## Two diffraction orders disagree about where my dished oxide mark is. Can I combine them?

My alignment mark is a periodic set of shallow grooves in oxide, 10 nm deep. Dishing has left each groove lopsided. The sensor works at 850 nm and reports one position from the orders ±1 and another from ±2. How does the error depend on the order, and what do I get by extrapolating from the two readings?

---

## Answer

For a weak mark, the leading error of order $n$ relative to the centroid of the groove profile grows as $n^2$. Two orders therefore suffice to cancel it. The five problems below build this up and end with your mark.

**Model and conventions.** The mark has period $p$ along $x$, and $q_n=2\pi n/p$ with $n\ge 1$. The depth below the surrounding plane is $d(x)\ge 0$, with one groove per period and $d=0$ at the ends of the chosen period. Light of wavelength $\lambda$ arrives at normal incidence through a medium of index 1, and the oxide's top surface alone reflects it, with uniform reflectance. The mark is treated as thin: with time factor $e^{-i\omega t}$, each point multiplies the field by $e^{i\varphi(x)}$, where $\varphi=4\pi d/\lambda$. The order amplitudes are

$$r_{\pm n}=\frac1p\int_0^p e^{i\varphi(x)}\,e^{\mp iq_nx}\,dx .$$

### Problem 1: What does a pair of orders read?

The sensor superposes the orders $\pm n$ and scans a reference coordinate $s$, recording

$$I_n(s)=\left|r_ne^{iq_ns}+r_{-n}e^{-iq_ns}\right|^2 .$$

The reading $x_n$ is the maximum nearest the groove's centroid. Find it.

**Solution.** Expanding the square gives

$$I_n=|r_n|^2+|r_{-n}|^2+2\,\mathrm{Re}\!\left(r_nr_{-n}^*e^{2iq_ns}\right).$$

The last term is largest when its phase is a multiple of $2\pi$, so

$$x_n=-\frac{1}{2q_n}\arg\!\left(r_nr_{-n}^*\right).$$

The maxima repeat every $\pi/q_n=p/(2n)$, and the choice of the nearest one fixes the branch of the argument. If the mark moves by $X$, then $r_{\pm n}$ gains the factor $e^{\mp iq_nX}$ and $x_n$ moves by $X$, as a position reading must.

### Problem 2: What remains when the mark is weak?

Let the peak phase $\varphi_0$ be small. Express $x_n$ through the depth profile, and find the power of $\varphi_0$ at which corrections begin.

**Solution.** Since $\varphi$ is real,

$$r_{-n}^*=\frac1p\int_0^p e^{-i\varphi(x)}e^{-iq_nx}\,dx .$$

This is $r_n$ with $\varphi$ replaced by $-\varphi$. The product $r_nr_{-n}^*$ is therefore even in $\varphi$.

The constant term of $e^{\pm i\varphi}$ has no $n$-th harmonic. The leading parts of the two factors are thus $i\varphi_n$ and $-i\varphi_n$, where $\varphi_n=\frac1p\int_0^p\varphi\, e^{-iq_nx}dx$. For $\varphi_n\neq0$,

$$r_nr_{-n}^*=\varphi_n^2\left[1+O(\varphi_0^2)\right].$$

The correction linear in $\varphi_0$ has dropped out. Because $\varphi$ is proportional to $d$, the wavelength and the depth scale cancel from the leading argument:

$$x_n=-\frac1{q_n}\arg \tilde d(q_n),\qquad \tilde d(q)=\int_0^p d(x)\,e^{-iqx}\,dx .$$

### Problem 3: How does skewness enter?

Treat $d(x)/\int_0^p d\,dx$ as a normalised weight with cumulants $\kappa_j$. Write $c=\kappa_1$ for the centroid and $K=\kappa_3$ for the third cumulant, which equals the third central moment. Expand $x_n$ for small $q_n$.

**Solution.** The cumulants are defined by

$$\ln\frac{\tilde d(q)}{\tilde d(0)}=\sum_{j\ge1}\kappa_j\frac{(-iq)^j}{j!}.$$

Even $j$ give real terms, which change the amplitude of the order and leave its phase alone. Odd $j$ give the phase. With $(-i)^3=i$ and $(-i)^5=-i$,

$$\arg\tilde d(q)=-qc+\frac{q^3K}{6}-\frac{q^5\kappa_5}{120}+\dots$$

Dividing by $-q_n$ yields

$$\boxed{x_n=c-\left(\frac{2\pi n}{p}\right)^2\frac K6+\left(\frac{2\pi n}{p}\right)^4\frac{\kappa_5}{120}-\dots}$$

A profile that is mirror-symmetric about its centroid has $K=\kappa_5=0$. A positive $K$ pulls the leading-order reading towards $-x$.

### Problem 4: Which combination cancels the skewness term?

Given readings from two different orders $n$ and $m$, eliminate $K$ and find what is left.

**Solution.** Write $x_n=c-an^2+bn^4$, with $a=(2\pi/p)^2K/6$ and $b=(2\pi/p)^4\kappa_5/120$. In $m^2x_n-n^2x_m$ the terms in $a$ cancel, and $c$ keeps the factor $m^2-n^2$. Hence

$$\boxed{\hat c=\frac{m^2x_n-n^2x_m}{m^2-n^2}=c-n^2m^2\left(\frac{2\pi}{p}\right)^4\frac{\kappa_5}{120}+\dots}$$

The third cumulant is gone, and the fifth sets the leading remainder of the expansion. For orders 1 and 2,

$$\hat c=\frac{4x_1-x_2}{3}.$$

There is a price in noise. If both readings carry independent random errors of equal standard deviation $\sigma$, then $\hat c$ has standard deviation $\sqrt{4^2+1^2}\,\sigma/3$, which is 1.37 $\sigma$.

### Problem 5: What happens for the dished oxide mark?

Take a depth of 10 nm, a wavelength of 850 nm and orders 1 and 2. The period, width and shape of the groove are not specified, so assume $p=$ 16000 nm, a groove width $w=$ 4000 nm, and the lopsided profile

$$d(x)=D\,g(u),\qquad g(u)=\tfrac{27}{4}\,u(1-u)^2,\qquad u=\frac xw\in[0,1],$$

with $d=0$ in the rest of the period. Find the errors of both orders and of the extrapolated position.

**Solution.** The slope $g'(u)=\frac{27}{4}(1-u)(1-3u)$ vanishes inside the groove at $u=1/3$, where $g=1$. So $D$ is indeed the greatest depth. The peak phase is $\varphi_0=4\pi D/\lambda=$ 0.148 rad, with $\varphi_0^2=$ 0.0219.

*Cumulants.* The moments of the normalised profile are

$$\langle u^k\rangle=12\int_0^1u^{k+1}(1-u)^2du=\frac{24}{(k+2)(k+3)(k+4)}.$$

They give the mean $2/5$ and the central moments $\mu_2=1/25$, $\mu_3=2/875$ and $\mu_5=38/(21\cdot5^5)$. With $\kappa_5=\mu_5-10\mu_2\mu_3$ and the width restored,

$$c=\frac{2w}{5},\qquad K=\frac{2w^3}{875},\qquad \kappa_5=-\frac{22\,w^5}{21\cdot5^5}.$$

The centroid lies at 1600 nm from the left edge.

*Check without the weak-mark expansion.* The flat part of the surface can be subtracted, because a constant has no $n$-th harmonic:

$$r_{\pm n}=\frac wp\int_0^1\left(e^{i\varphi_0g(u)}-1\right)e^{\mp iq_nwu}\,du .$$

Numerical integration and the formula of Problem 1 then give readings that contain all powers of $\varphi_0$ and all cumulants.

Errors relative to the centroid, in nm:

| Reading | $K$ term | $K$ and $\kappa_5$ terms | Full phase |
|---|---:|---:|---:|
| $x_1-c$ | −3.76 | −3.83 | −3.81 |
| $x_2-c$ | −15.0 | −16.1 | −16.2 |
| $\hat c-c$ | 0 | 0.272 | 0.321 |

In this model the two orders disagree by $x_1-x_2=$ 12.4 nm. Extrapolation leaves an error of 0.321 nm, less than a fifth of the error of order 1 in magnitude. What remains comes from the fifth and higher cumulants and from the $O(\varphi_0^2)$ correction of Problem 2.

The combination $(4x_1-x_2)/3$ of Problem 4 amounts to drawing a straight line through the two readings against $n^2$ and following it to $n^2=0$. The figure does this with the full-phase errors for $D=$ 10 nm, $\lambda=$ 850 nm, $p=$ 16000 nm and $w=$ 4000 nm. The line meets the vertical axis 0.321 nm above zero, whereas the $K$ term alone runs exactly through zero and lies above the reading of order 2.

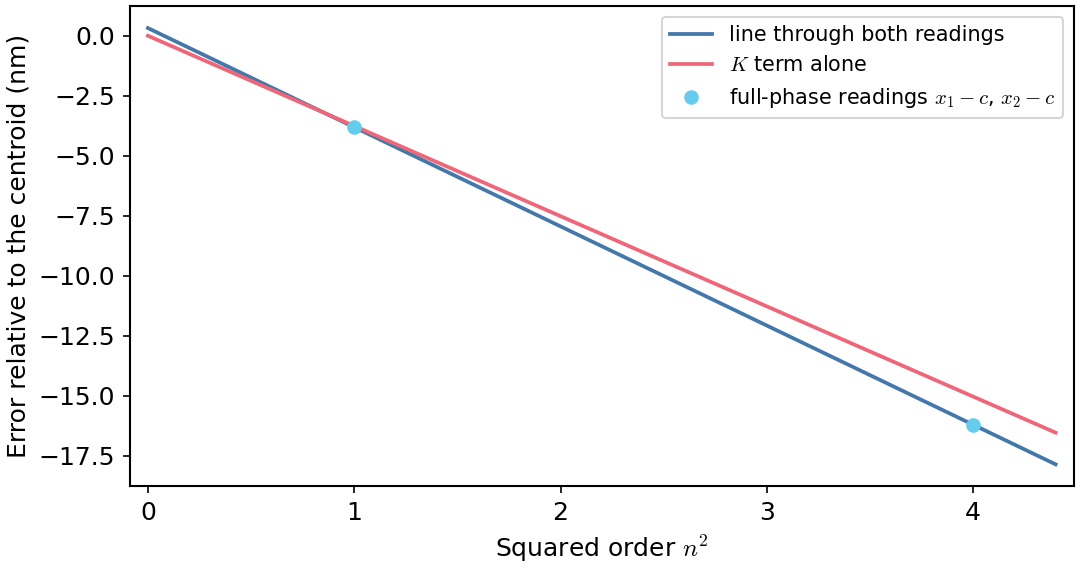

**What the extrapolated number means.** It estimates the centroid of the dished profile. The midpoint between the groove edges is at $w/2$, so here the centroid sits $w/10=$ 400 nm to its left. That offset is common to both orders and cancels from $x_1-x_2$, so these two readings cannot reveal it through the extrapolation. If your overlay target is the midpoint, you must add the offset $w/2-c$ from separate knowledge of the profile. If your target is the centroid, use $(4x_1-x_2)/3$ directly.